Vacancy formation energy from cohesive energy in the second-moment model

Model and conventions

The model crystal has the face-centred cubic structure of nickel (compiled values, Changle Li 2021), so each atom has Z = 12 nearest neighbours. Atoms interact with nearest neighbours alone and stay on their sites when a vacancy forms (no relaxation). Free atoms have zero energy.

• Band energy: with equal hopping h to n neighbours, the second moment of the local density of states is nh². The band energy of an atom is taken proportional to its square root: −B√(n/Z), with B > 0 the bulk value per atom.
• Repulsion: each neighbouring pair costs φ > 0. A bulk atom has a share in Z pairs and carries half of each, so its repulsion is Zφ/2 = qB. The fraction q = 0.2 is assumed.
• Cohesive energy per atom: E_coh = B(1 − q), with 0 ≤ q < 1.
• Vacancy formation energy E_v: the energy of N atoms around one vacant site, minus that of N bulk atoms. The removed atom thus goes back to a bulk site.

WRONG ATTEMPT (do not use)

W1. Each of the Z neighbours of the vacancy drops from Z to Z − 1 neighbours. The band energy rises by BZ[1 − √(1 − 1/Z)].
W2. Each neighbour loses one repulsive pair, worth φ. The repulsion falls by Zφ = 2qB.
W3. Hence E_v/E_coh = {Z[1 − √(1 − 1/Z)] − 2q}/(1 − q) = 0.139. ✗ Wrong.

Symptom

Replace √(n/Z) by n/Z. The band energy is then a sum over pairs too, and so is the total energy. A periodic crystal of N + 1 sites has (N + 1)Z/2 pairs, and the vacancy removes Z of them. N bulk atoms account for NZ/2 pairs. The difference is

(N + 1)Z/2 − Z − NZ/2 = −Z/2,

which is the loss of one bulk atom's share of pairs. So E_v = E_coh, and the ratio must be 1 for every q.

In the wrong attempt, the linear band term gives B in W1, and the ratio becomes (1 − 2q)/(1 − q) = 0.750 instead of 1.

Faulty line

The fault is in W2. Half of each lost φ belongs to the neighbour and half to the removed atom. The removed atom regains its half, Zφ/2 in total, at its new bulk site. W2 subtracts that half as well, so it counts the repulsive energy twice relative to E_coh.

Mended derivation

1. The band energy rises by BZ[1 − √(1 − 1/Z)], as in W1.
2. The pair count falls by Z/2 relative to N bulk atoms, so the repulsion falls by Zφ/2 = qB.
3. Therefore E_v = B{Z[1 − √(1 − 1/Z)] − q}.
4. Division by E_coh = B(1 − q) gives

E_v/E_coh = {Z[1 − √(1 − 1/Z)] − q}/(1 − q).

For Z = 12 and q = 0.2 the ratio is 0.389.

The ratio lies below the pair-bond value of 1: Z[1 − √(1 − 1/Z)] = 1/[1 + √(1 − 1/Z)], which is less than 1 for Z > 1, so the numerator is smaller than 1 − q.

Size of the error

The slip lowers the ratio by q/(1 − q) = 0.250, from 0.389 to 0.139. That is 64.3 % of the correct model value.

The mended and the wrong ratio agree at q = 0 and move apart as q grows, and the wrong one turns negative above q = 0.255, where the mended one is still positive. Plotted is E_v/E_coh against q from both derivations at fixed Z = 12, with the pair-bond value of 1 and the assumed q = 0.2 marked.

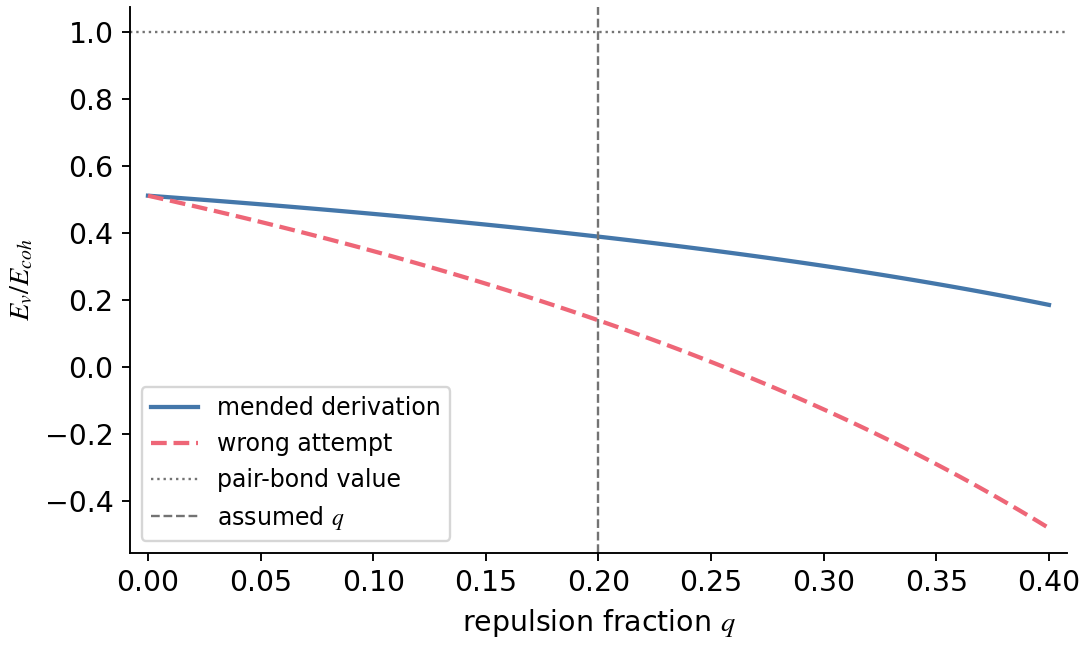

